Thermomolecular pressure difference and mechanocaloric effect

Two vessels of the same fluid, joined by a leak and held at different temperatures, can stand at different pressures although no net matter passes between them. This is the thermomolecular pressure difference. When the temperatures are equal and a pressure difference drives fluid through the leak, heat can be drawn from one thermostat and delivered to the other. This is the mechanocaloric effect. To first order in the differences of temperature and pressure, the pressure difference per unit temperature difference and the heat per mole transferred at constant pressures are both fixed by one property of the fluid and the leak together, the heat of transport Q*.

1. Premises and conventions

(a) The fluid has one component. In each vessel i = 1, 2 it is in internal equilibrium at temperature T_i and pressure p_i, with amount n_i in moles, volume V_i, internal energy U_i and entropy S_i.

(b) Each vessel exchanges heat reversibly with its own thermostat. Its volume is either fixed or changed reversibly by a piston.

(c) The leak stores neither matter nor energy and exchanges none with the surroundings. The flows through it are determined by the states of the two vessels.

(d) The molecular dynamics is invariant under time reversal. There is no magnetic field, rotation or external body force.

The symbols u, v, s, h = u + pv and μ = h − Ts denote the molar energy, volume, entropy, enthalpy and chemical potential. R is the gas constant and M the molar mass. A difference is taken as vessel 2 minus vessel 1, so ΔT = T₂ − T₁. The molar flow J_n (mol/s) and the energy flow J_u (W) count as positive from vessel 1 to vessel 2. The heat per unit time that vessel i receives from its thermostat is Φ_i.

2. Entropy production

By premises (b) and (c), the balances of matter and energy for vessel 1 over a time dt are

dn₁ = −J_n dt,   dU₁ = (Φ₁ − J_u) dt − p₁ dV₁.   (1)

For vessel 2 the signs of J_n and J_u are reversed. Premise (a) allows the Gibbs relation to be used in each vessel, and with (1) it gives

T₁ dS₁ = dU₁ + p₁ dV₁ − μ₁ dn₁ = (Φ₁ − J_u + μ₁J_n) dt.

The thermostat loses the entropy Φ₁ dt/T₁, which cancels the first term of dS₁. Vessel 1 and its thermostat together therefore gain entropy at the rate (−J_u + μ₁J_n)/T₁. Vessel 2 and its thermostat gain it at the rate (J_u − μ₂J_n)/T₂. The sum is the entropy production

σ = J_n Y_n + J_u Y_u,   Y_n = −Δ(μ/T),   Y_u = Δ(1/T).   (2)

The forces Y_n and Y_u vanish in equilibrium. Equation (2) holds for differences of any size.

3. Linear laws and reciprocity

Now take ΔT and Δp small, assume that the flows are differentiable functions of the forces, and keep the first order:

J_n = B_nn Y_n + B_nu Y_u,
J_u = B_un Y_n + B_uu Y_u.   (3)

The coefficients belong to the equilibrium state (T, p) about which we expand.

Onsager's reciprocity theorem states that such a matrix is symmetric under three conditions: the flows are the time derivatives of state variables that are even under time reversal, the forces are the derivatives of the total entropy with respect to these variables, and the dynamics is reversible as in premise (d). For an isolated pair of rigid vessels, J_n = dn₂/dt and J_u = dU₂/dt. Both n₂ and U₂ keep their values when all molecular motions are reversed, and (2) shows that Y_n and Y_u are the corresponding derivatives of the entropy. Hence

B_nu = B_un.   (4)

By premise (c), the same coefficients apply when thermostats and pistons are attached.

To bring in temperature and pressure as the driving quantities, use dμ = −s dT + v dp and μ = h − Ts:

d(μ/T) = (−s dT + v dp)/T − (h − Ts) dT/T² = (v/T) dp − (h/T²) dT.

To first order the forces are then

Y_n = X_n − hX_q,   Y_u = X_q,   with X_n = −vΔp/T,   X_q = −ΔT/T².   (5)

Inserting (5) in (2) and collecting the terms in X_q gives

σ = J_n X_n + J_q X_q,   J_q = J_u − hJ_n.   (6)

We call J_q the heat flow. It is the energy flow minus the enthalpy of the transferred fluid. A shift of the zero of molar energy changes J_u and hJ_n by the same amount, so J_q does not depend on that zero.

Substituting (5) in (3) and forming J_q gives

J_n = L_nn X_n + L_nq X_q,
J_q = L_qn X_n + L_qq X_q,   (7)

with

L_nn = B_nn,
L_nq = B_nu − hB_nn,
L_qn = B_un − hB_nn,
L_qq = B_uu − h(B_nu + B_un) + h²B_nn.

Equation (4) thus carries over to the new coefficients:

L_nq = L_qn.   (8)

The second law, σ ≥ 0, requires L_nn ≥ 0. We take the leak to be open, so that L_nn > 0.

4. The heat of transport and the mechanocaloric effect

The heat of transport is defined as the heat flow per unit molar flow at equal temperatures. Setting X_q = 0 in (7) gives

Q* = (J_q/J_n) at ΔT = 0, so that Q* = L_qn/L_nn.   (9)

By (6), a mole that crosses the leak under this condition carries the energy h + Q*.

Let the pistons hold both pressures constant while the thermostats hold both vessels at T. The enthalpy of vessel 1 is H₁ = U₁ + p₁V₁ = n₁h₁, with h₁ constant, so dH₁ = −h₁J_n dt. At constant pressure, (1) gives dH₁ = (Φ₁ − J_u) dt. Equating the two expressions, and repeating the argument for vessel 2, we find

Φ₁ = J_u − h₁J_n,   Φ₂ = −(J_u − h₂J_n).   (10)

The difference between h₁J_n and h₂J_n is of second order. To first order, therefore,

Φ₁ = Q* J_n,   Φ₂ = −Q* J_n.   (11)

This is the mechanocaloric effect. For each mole transferred, the upstream vessel takes the heat Q* from its thermostat and the downstream vessel gives Q* to its own. For negative Q* both heat flows are reversed.

5. The state of zero flow

Equations (8) and (9) give L_nq = Q* L_nn. This is the step at which reciprocity ties the flow driven by a temperature difference to a quantity defined at equal temperatures. The first line of (7) becomes

J_n = L_nn (X_n + Q* X_q) = −(L_nn/T)(vΔp + Q* ΔT/T).   (12)

Let the vessels now be rigid and the thermostats maintain a difference ΔT. In a steady state n₁ and n₂ are constant, so J_n = 0 and the last bracket in (12) vanishes. In the limit of small differences,

dp/dT = −Q*/(vT).   (13)

This is the thermomolecular pressure difference per unit temperature difference. For negative Q* the warmer vessel has the higher pressure. For an ideal gas, v = RT/p and (13) reads

d(ln p)/d(ln T) = −Q*/(RT).   (14)

Eliminating X_n between (12) and the second line of (7), and inserting the result in (6), gives

J_q = Q* J_n − KΔT,   K = (L_qq − L_nq²/L_nn)/T²,
σ = J_n²/L_nn + K(ΔT/T)².   (15)

K is the thermal conductance of the leak at zero flow. If K > 0, the state of zero flow conducts heat and produces entropy, so it is a steady state and not an equilibrium. The form of σ in (15) is non-negative for either sign of Q*, and the value of Q* has to come from a model of the leak.

6. The Knudsen orifice

Take an ideal gas and a hole of area A in a wall of zero thickness that conducts no heat. Take the limit in which the mean free path is much longer than the hole diameter, so that molecules cross without colliding. Each vessel then sends through the hole a stream drawn from its own equilibrium distribution, and the two streams are independent.

Let w be the component of molecular velocity normal to the wall, directed toward the other vessel. Its Maxwell distribution is

f(w) = √(M/(2πRT)) exp(−Mw²/(2RT)).

Molecules with a given w > 0 reach the hole in a time dt from a volume Aw dt, and the molar density is p/(RT). With the integral taken from 0 to ∞, the one-way molar flow is

j = A (p/(RT)) ∫ w f(w) dw = Ap/√(2πMRT).   (16)

The stream is weighted by w. Put b = M/(2RT). The integrals from 0 to ∞ of w exp(−bw²) and w³ exp(−bw²) are 1/(2b) and 1/(2b²). The mean kinetic energy of the normal motion in the stream is therefore, per mole,

(M/2) × [1/(2b²)]/[1/(2b)] = M/(2b) = RT.

The equilibrium distribution is a product of factors for the three velocity components and for the internal state of the molecule. The weight w leaves the other factors unchanged. The two transverse components thus contribute RT/2 each, and rotation and vibration contribute their equilibrium molar energy u_int(T). The stream carries the molar energy

e(T) = 2RT + u_int(T).   (17)

The gas in the vessel has u = (3/2)RT + u_int and h = (5/2)RT + u_int. The net flows are the differences of the two streams:

J_n = j₁ − j₂,   J_u = j₁e(T₁) − j₂e(T₂).   (18)

At equal temperatures J_u = eJ_n. The internal energy cancels in e − h, and (9) gives

Q* = e − h = −RT/2.   (19)

The energy balance of the upstream vessel explains the sign. Each escaping mole carries RT/2 more than the mean molar energy u, but the piston does the work pv = RT to keep the pressure constant. The remainder, RT/2, goes to the thermostat. Since e and h do not depend on pressure, (10) shows that (11) holds for this orifice at any pressure difference within the collisionless limit.

With (19), equation (14) becomes d(ln p)/d(ln T) = 1/2. Along a chain of vessels, each differing little in temperature from the next, it integrates to p ∝ √T. A single orifice across a large temperature difference lies outside the linear theory, but (16) and (18) still apply. Setting j₁ = j₂ gives the same law:

p₂/p₁ = √(T₂/T₁).   (20)

Rigid vessels at fixed temperatures approach this state from any initial pressures. Inserting p_i = n_iRT_i/V_i in (16) gives j_i = γ_i n_i, with γ_i = (A/V_i)√(RT_i/(2πM)). Then J_n = γ₁n₁ − γ₂n₂, and the matter balances give dJ_n/dt = −(γ₁ + γ₂)J_n. The net flow decays exponentially with the time constant

τ = 1/(γ₁ + γ₂).   (21)

7. Reciprocity verified for the orifice

The kinetic model gives all four coefficients of (7) without use of (8). Write c_int = du_int/dT and expand (18) to first order, using j ∝ p/√T:

J_n = −j (Δp/p − ΔT/(2T)),
J_u = eJ_n − j(2R + c_int)ΔT.

Subtracting hJ_n from the second line gives

J_q = −(RT/2)J_n − j(2R + c_int)ΔT.

For an ideal gas, (5) gives Δp/p = −X_n/R and ΔT = −T²X_q. Substituting these and comparing with (7), we read off

L_nn = j/R,   L_nq = −jT/2,
L_qn = −jT/2,   L_qq = jT²(9R/4 + c_int).   (22)

The two cross coefficients agree. L_nq comes from the factor 1/√T in the one-way flow, and L_qn from the energy that the stream carries. Equation (15) gives the conductance K = j(2R + c_int).

8. The wide channel

Now let the leak be a channel in which the fluid is a Newtonian continuum in local equilibrium. Let it obey Fourier's law and be at rest on insulating side walls. Set ΔT = 0 and work to first order in Δp, so that the flow velocity is a first-order quantity.

The energy flow through a cross-section consists of the convected internal energy uJ_n, the pressure work pvJ_n, the kinetic energy of the flow, the work of viscous stresses, and conduction. The kinetic energy flow is of third order and the viscous work of second order, so both drop out.

In the steady equation for the temperature, advection, compression heating and viscous heating are each a product of two first-order quantities. What remains is ∇²T = 0. With equal end temperatures and insulating walls its solution is uniform, and no heat is conducted. Hence J_u = (u + pv)J_n = hJ_n, and

Q* = 0,   dp/dT = 0.   (23)

To follow the approach to this limit, take an ideal gas of viscosity η and mass density ρ = Mp/(RT) in a long tube of radius a along the x axis. Drop the premise of Fourier's law, and replace the condition of rest at the wall by the premise of thermal creep: the gas at the wall moves with the velocity

w_s = C (η/(ρT)) dT/dx,

where C is a dimensionless constant independent of a. For slow, fully developed flow the axial velocity w(r) obeys the Stokes equation (η/r) d(r dw/dr)/dr = dp/dx. The solution that is regular on the axis and equals w_s at the wall is

w(r) = w_s − ((a² − r²)/(4η)) dp/dx.

Its mean over the cross-section is w_s − (a²/(8η)) dp/dx. The net flow vanishes when this mean is zero, that is, when dp/dT = 8Cη²/(ρTa²). Equation (13), read from right to left, then gives

Q* = −4C RT (ℓ/a)²,   ℓ = (η/p)√(2RT/M).   (24)

For C ≠ 0, reciprocity thus requires a heat flow Q*J_n at equal temperatures, which Fourier's law omits. The length ℓ is set by the state of the gas. At fixed temperature and pressure, Q* inferred in this way tends to zero as 1/a² when the tube is widened, and the pressure difference vanishes with it.

9. Numerical illustration: nitrogen through a pinhole

Let vessel 1 be a gauge volume at T₁ = 300 K and vessel 2 a cold process chamber at T₂ = 77 K. Each has a volume of 1000 cm³, and they are joined by a pinhole of diameter 0.1 mm in a wall as in Section 6. In the steady state the gauge reads p₁ = 0.1 Pa.

We model N₂ as an ideal gas of molecules of mass 28 amu, with an assumed hard-sphere diameter d_m = 0.4 nm and an assumed constant ratio c_int/R = 1, the value for a classical linear rotor. The mean free paths and the energy flow between the two temperatures rest on these assumed parameters and are results of the model.

Equation (20) gives the chamber pressure

p₂ = 0.0507 Pa.

The gauge reading is higher than the chamber pressure by the factor 1.97. The hard-sphere mean free path, k_BT/(√2 π d_m² p) with k_B the Boltzmann constant, is 58.3 mm in the warm vessel and 29.5 mm in the cold one. These lengths are 580 and 300 times the pinhole diameter, in keeping with the premise of collisionless passage. By (21), the pressures approach their steady values with the time constant τ = 710 s.

Equation (20) is plotted as the steady chamber pressure against T₂, with T₁ = 300 K and p₁ = 0.1 Pa held fixed; a channel much wider than the mean free path would instead give p₂ = p₁, by (23). The first-order result (14), taken with Q* = −RT₁/2, is the tangent at T₂ = T₁, so the heat of transport fixes the slope there. Far from that point the tangent lies too high: at 77 K it gives 0.0628 Pa instead of 0.0507 Pa.

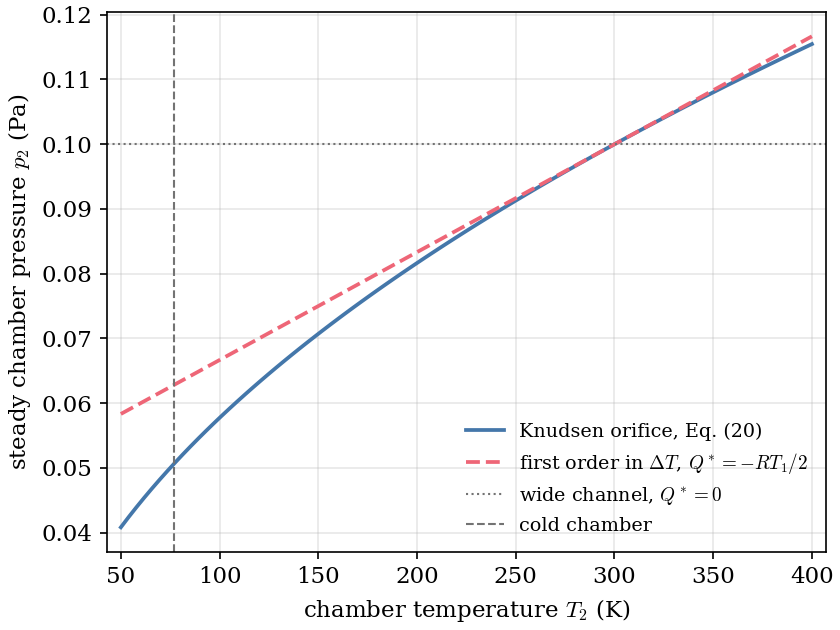

In the steady state each of the two opposed streams carries j = 3.75 × 10⁻¹¹ mol/s, by (16). Since j/A is also the rate at which gas strikes unit area of any wall, this rate is the same in both vessels. A wafer in the cold chamber receives 2.87 × 10¹⁷ molecules per cm² per second, the value calculated from the gauge pressure and the gauge temperature.

The two streams carry equal amounts of matter but unequal energies. From (17) and (18), the energy flow into the cold chamber is

J_u = j(2R + c_int)(T₁ − T₂) = 2.09 × 10⁻⁷ W,

and (2) gives the entropy production σ = J_u(1/T₂ − 1/T₁) = 2.01 × 10⁻⁹ W/K.

By (19), the heat of transport is −1250 J/mol at 300 K and −320 J/mol at 77 K. To obtain the mechanocaloric effect of the same pinhole, bring both vessels to 300 K and let pistons hold the pressures at the values p₁ and p₂ above. Equation (18) then gives a net flow J_n = 1.85 × 10⁻¹¹ mol/s from vessel 1 to vessel 2, and (11) gives Φ₁ = −2.31 × 10⁻⁸ W. The upstream vessel delivers 2.31 × 10⁻⁸ W to its thermostat, and the downstream vessel draws the same power from its own.